\section*{Question}

I have many nominally identical transistors with channel length 65 nm. For each I know the on current $I_\mathrm{on}$ and $\log_{10} I_\mathrm{off}$. I want to describe their scatter by four parameters: the channel length $L$, the oxide thickness $t$, the flat-band voltage $V_\mathrm{FB}$ and the mobility $\mu$.

How do I derive the mean and the variance of an output when its curvature in the parameters is kept? And how do I go backwards, from measured variances of the outputs to variances of the parameters? I have two outputs and four parameters, so I doubt that the problem is even determined.

My readings are a standard deviation of 6.2\% of the nominal value for $I_\mathrm{on}$ and of 0.40 for $\log_{10} I_\mathrm{off}$. Separate measurements give $\sigma_L=2$ nm and $\sigma_t=0.02$ nm.

\section*{Answer}

Your doubt is justified: two variances cannot fix four unknowns. With $\sigma_L$ and $\sigma_t$ known, two unknowns remain, and they can be found if a certain determinant is nonzero. I first derive the forward formulas, then invert them, then put in your readings.

\subsection*{Premises}

Let $p$ be the column vector of parameter deviations from nominal. It is jointly Gaussian with zero mean and covariance matrix $C$. The output is the quadratic
\begin{equation}
y = y_0 + g^{T}p + \tfrac12\, p^{T}Hp , \qquad H^{T}=H , \label{quad}
\end{equation}
where $g$ holds the first derivatives at $p=0$ and $H$ the second derivatives. The brackets $\langle\cdot\rangle$ denote the mean over devices.

\subsection*{Step 1: reduce to independent standard variables}

A covariance matrix is symmetric and positive semidefinite, so it has a real factorisation $C=AA^{T}$, for instance with $A=C^{1/2}$. Let $z$ have independent Gaussian components of zero mean and unit variance. Then $Az$ is Gaussian with zero mean and covariance $A\langle zz^{T}\rangle A^{T}=C$. A Gaussian distribution is fixed by its mean and covariance, so we may write $p=Az$. This gives
\begin{equation}
y=y_0+b^{T}z+\tfrac12 z^{T}Mz,\qquad b=A^{T}g,\quad M=A^{T}HA .
\end{equation}
The matrix $M$ is real and symmetric, so $M=U\Lambda U^{T}$ with $U$ orthogonal and $\Lambda$ diagonal with entries $\lambda_k$. Put $w=U^{T}z$. Its covariance is $U^{T}U=1$, so the $w_k$ are again independent standard Gaussian variables. With $c=U^{T}b$ the output splits into a sum of independent terms:
\begin{equation}
y=y_0+\sum_k\left(c_k w_k+\tfrac12\lambda_k w_k^2\right). \label{split}
\end{equation}

\subsection*{Step 2: moments of one term}

For a standard Gaussian variable, integration by parts gives $\langle w^{m+1}\rangle=m\langle w^{m-1}\rangle$ for $m\ge1$. Hence $\langle w^2\rangle=1$ and $\langle w^4\rangle=3$, while odd moments vanish by symmetry. It follows that
\begin{equation}
\mathrm{Var}(w^2)=3-1=2,\qquad \mathrm{Cov}(w,w^2)=\langle w^3\rangle=0 .
\end{equation}
Each term of \eqref{split} therefore has mean $\lambda_k/2$ and variance
\begin{equation}
c_k^2+\tfrac14\lambda_k^2\cdot 2=c_k^2+\tfrac12\lambda_k^2 .
\end{equation}

\subsection*{Step 3: add the terms and return to $C$}

Means add, and variances of independent terms add. The sums are traces and norms, which do not depend on $U$. With the cyclic property of the trace,
\begin{align}
\sum_k\lambda_k&=\mathrm{tr}\,M=\mathrm{tr}(A^{T}HA)=\mathrm{tr}(HC),\\
\sum_k c_k^2&=b^{T}b=g^{T}AA^{T}g=g^{T}Cg,\\
\sum_k\lambda_k^2&=\mathrm{tr}\,M^2=\mathrm{tr}(A^{T}HAA^{T}HA)=\mathrm{tr}(HCHC).
\end{align}
The forward result is
\begin{equation}
\boxed{\;\langle y\rangle=y_0+\tfrac12\mathrm{tr}(HC),\qquad
\mathrm{Var}(y)=g^{T}Cg+\tfrac12\mathrm{tr}(HCHC)\;} \label{forward}
\end{equation}

The variance formula belongs to the quadratic \eqref{quad}. A cubic term would contribute at the same order in $C$ as the trace term. To see this, take one parameter of variance $\sigma^2$ and add $\tau p^3/6$ to $y$. The covariance of the linear and the cubic term then adds
\begin{equation}
2\,g\,\frac{\tau}{6}\,\langle p^4\rangle=g\,\tau\,\sigma^4
\end{equation}
to the variance, next to the term $H^2\sigma^4/2$ from the curvature. In what follows the outputs are therefore defined as second-order Taylor polynomials.

\subsection*{Step 4: the backward problem}

Now let the parameters be independent, with variances $s_j$, so that $C$ is diagonal. Label the outputs by $a$ and let $v_a$ be their measured variances, assumed to contain no other source of scatter. Equation \eqref{forward} becomes
\begin{equation}
v_a=\sum_j G_{aj}s_j+q_a(s),\qquad G_{aj}=g_{aj}^2,\qquad
q_a(s)=\tfrac12\sum_{j,k}H_{a,jk}^2\,s_js_k . \label{back}
\end{equation}
At first order $q_a$ is dropped, and $v=Gs$ is a linear system whose coefficients are the squared sensitivities.

Two solutions of $v=Gs$ differ by a vector in the null space of $G$. The solution is therefore unique if and only if the columns of $G$ are linearly independent. For two outputs and four parameters the null space has dimension at least two, which confirms your doubt.

Suppose $s_1$ and $s_2$ are known. Move their contributions to the left:
\begin{equation}
r_a=v_a-G_{a1}s_1-G_{a2}s_2 .
\end{equation}
Cramer's rule gives the other two:
\begin{equation}
s_3=\frac{r_1G_{24}-r_2G_{14}}{\Delta},\qquad
s_4=\frac{G_{13}r_2-G_{23}r_1}{\Delta},\qquad
\Delta=G_{13}G_{24}-G_{14}G_{23}\neq0 . \label{cramer}
\end{equation}
Linearly independent gradients do not guarantee $\Delta\ne0$, because squaring removes signs. The gradients $(\alpha,\beta)$ and $(\alpha,-\beta)$ with nonzero $\alpha,\beta$ are independent, but their squared rows coincide.

Variances must also be nonnegative. Take $r_2$, $G_{23}$ and $G_{24}$ positive and $\Delta<0$. The signs of the numerators in \eqref{cramer} then require
\begin{equation}
\frac{G_{13}}{G_{23}}\le\frac{r_1}{r_2}\le\frac{G_{14}}{G_{24}} . \label{cone}
\end{equation}
If this fails, no set of independent parameters with the stated $s_1,s_2$ reproduces the readings at first order.

To include the curvature approximately, evaluate $q_a$ with the first-order solution, replace $r_a$ by $r_a-q_a$, and apply \eqref{cramer} again. Accept the result if the new variances are nonnegative and leave a smaller residual in \eqref{back} for each output than the first-order solution does.

\subsection*{Illustration: your 65 nm device}

No device model came with the readings, so I use a model transistor with assumed parameters. Voltages are numbers in volts, and the deviations are
\begin{equation}
x_1=\frac{\delta L}{L_0},\quad x_2=\frac{\delta t}{t_0},\quad x_3=\delta V_\mathrm{FB},\quad x_4=\frac{\delta\mu}{\mu_0}.
\end{equation}
They are independent and Gaussian with zero mean. The threshold voltage at the operating drain voltage is modelled as
\begin{equation}
V_T=V_\mathrm{FB}+\psi+V_\mathrm{ox}(1+x_2)-D\,e^{-\theta x_1},\qquad V_\mathrm{ox}=\frac{Qt_0}{\varepsilon},\quad \theta=\frac{L_0}{\ell}.
\end{equation}
The assumed values are:
\begin{itemize}
\item nominal flat-band voltage $-1.0$ V and surface potential at threshold $\psi=1.0$ V;
\item depletion charge $Q=0.008$ C/m$^2$, $t_0=2$ nm and relative oxide permittivity 4;
\item short-channel lowering $D=0.1$ V with decay length $\ell=15$ nm;
\item supply voltage $V_{DD}=1.2$ V.
\end{itemize}
The temperature is taken as 300 K. These values give a nominal $V_T$ of 0.352 V.

For uniform doping the depletion charge grows as the square root of the surface potential, so its derivative at threshold is $Q/(2\psi)$. The gate voltage needed per unit of surface potential is then
\begin{equation}
n=1+\frac{V_\mathrm{ox}(1+x_2)}{2\psi}.
\end{equation}
With $\phi_t=k_BT/q$ and $V=V_{DD}-V_T$, the assumed current laws are
\begin{equation}
I_\mathrm{off}\propto\frac{1+x_4}{1+x_1}\,e^{-V_T/(n\phi_t)},\qquad
I_\mathrm{on}\propto\frac{1}{1+x_2}\,\frac{V^2}{V+V_c(1+x_1)/(1+x_4)} . \label{currents}
\end{equation}
Here $V_c$ is a velocity-saturation voltage, assumed to be 0.65 V at nominal $L$ and $\mu$. The outputs $y_1$ and $y_2$ are the second-order Taylor polynomials at $x=0$ of $I_\mathrm{on}/I_\mathrm{on,0}$ and $\log_{10}(I_\mathrm{off}/I_\mathrm{off,0})$, where the subscript 0 marks nominal values.

\paragraph{Sensitivities.} Define, at the nominal point,
\begin{equation}
\kappa=\frac{2}{V}-\frac{1}{V+V_c},\qquad \eta=\frac{V_c}{V+V_c},\qquad k=\frac{1}{n\phi_t\ln 10}.
\end{equation}
Since $I_\mathrm{on}/I_\mathrm{on,0}=1$ at $x=0$, its first derivatives equal those of its logarithm. Differentiating \eqref{currents} gives
\begin{align}
g_1&=\left(-\kappa\theta D-\eta,\;-\kappa V_\mathrm{ox}-1,\;-\kappa,\;\eta\right),\\
g_2&=\left(-k\theta D-\tfrac{1}{\ln10},\;-k\left[V_\mathrm{ox}-V_T\tfrac{n-1}{n}\right],\;-k,\;\tfrac{1}{\ln 10}\right).
\end{align}
In numbers,
\begin{align}
g_1&=(-1.17,\;-1.76,\;-1.69,\;0.434),\\
g_2&=(-6.37,\;-5.30,\;-13.7,\;0.434).
\end{align}

\paragraph{First-order inversion.} The known variances are $s_1=(\sigma_L/L_0)^2$ and $s_2=(\sigma_t/t_0)^2$. After subtracting their contributions, the remaining standard deviations are $\sqrt{r_1}=4.74\%$ and $\sqrt{r_2}=0.345$. The system to solve is
\begin{equation}
\begin{pmatrix}2.86&0.188\\188&0.189\end{pmatrix}
\begin{pmatrix}s_3\\s_4\end{pmatrix}=\begin{pmatrix}r_1\\r_2\end{pmatrix}.
\end{equation}
Its determinant is $\Delta=-34.8$. Condition \eqref{cone} holds, since the three ratios are 0.0152, 0.0189 and 0.998. Equation \eqref{cramer} yields
\begin{equation}
\sigma_{V_\mathrm{FB}}=25.10\ \mathrm{mV},\qquad \frac{\sigma_\mu}{\mu_0}=4.863\% .
\end{equation}
The first-order shares $G_{aj}s_j/v_a$ of the measured variances are:
\begin{center}
\begin{tabular}{lcc}
Parameter & share in $I_\mathrm{on}$ (\%) & share in $\log_{10}I_\mathrm{off}$ (\%)\\
\hline
$L$ & 33.5 & 24.0\\
$t$ & 8.09 & 1.76\\
$V_\mathrm{FB}$ & 46.8 & 73.9\\
$\mu$ & 11.6 & 0.279
\end{tabular}
\end{center}

The flat-band spread $\sigma_{V_\mathrm{FB}}$ that reproduces each measured variance at first order is plotted against the relative mobility spread $\sigma_\mu/\mu_0$, with your two readings, $\sigma_L=2$ nm and $\sigma_t=0.02$ nm held fixed. The curve from $\log_{10}I_\mathrm{off}$ is almost flat, so this output nearly fixes $\sigma_{V_\mathrm{FB}}$ by itself. The curve from $I_\mathrm{on}$ falls clearly and crosses it at the first-order solution, which fixes $\sigma_\mu/\mu_0$.

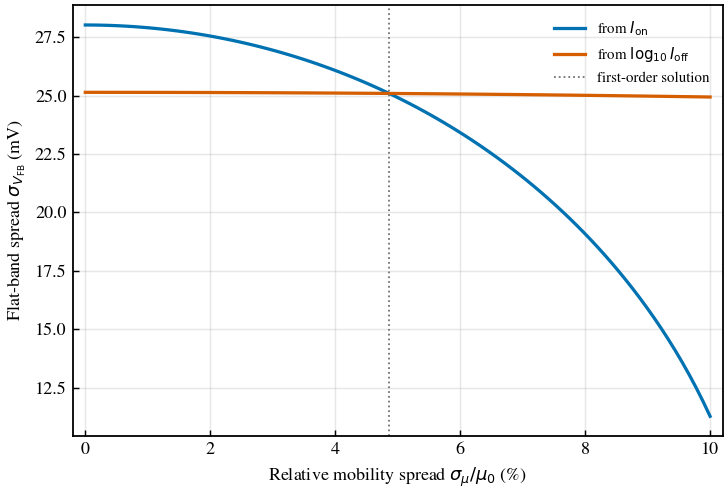

\paragraph{Curvature.} The second derivatives of the two functions at $x=0$ are
\begin{equation}
H_1=\begin{pmatrix}
4.03&1.47&0.671&-0.135\\
1.47&3.63&1.93&-0.634\\
0.671&1.93&0.523&-0.444\\
-0.135&-0.634&-0.444&-0.491
\end{pmatrix},
\end{equation}
\begin{equation}
H_2=\begin{pmatrix}
26.2&1.09&0&0\\
1.09&1.95&2.53&0\\
0&2.53&0&0\\
0&0&0&-0.434
\end{pmatrix}.
\end{equation}
With the first-order solution, $q_a$ amounts to 0.240\% of the measured variance for $I_\mathrm{on}$ and 0.192\% for $\log_{10}I_\mathrm{off}$. Subtracting $q_a$ from $r_a$ and solving again gives
\begin{equation}
\sigma_{V_\mathrm{FB}}=25.07\ \mathrm{mV},\qquad \frac{\sigma_\mu}{\mu_0}=4.838\% .
\end{equation}
For both outputs the refined pair leaves a smaller residual in \eqref{back} than the first-order pair.

The same refined variances give the shifts of the means through $\frac12\mathrm{tr}(H_aC)$. The mean on current lies 0.168\% above its nominal value, and the mean of $\log_{10}I_\mathrm{off}$ lies 0.0120 above its nominal value. For this model transistor, your two readings and the two known spreads thus determine the scatter of flat-band voltage and mobility.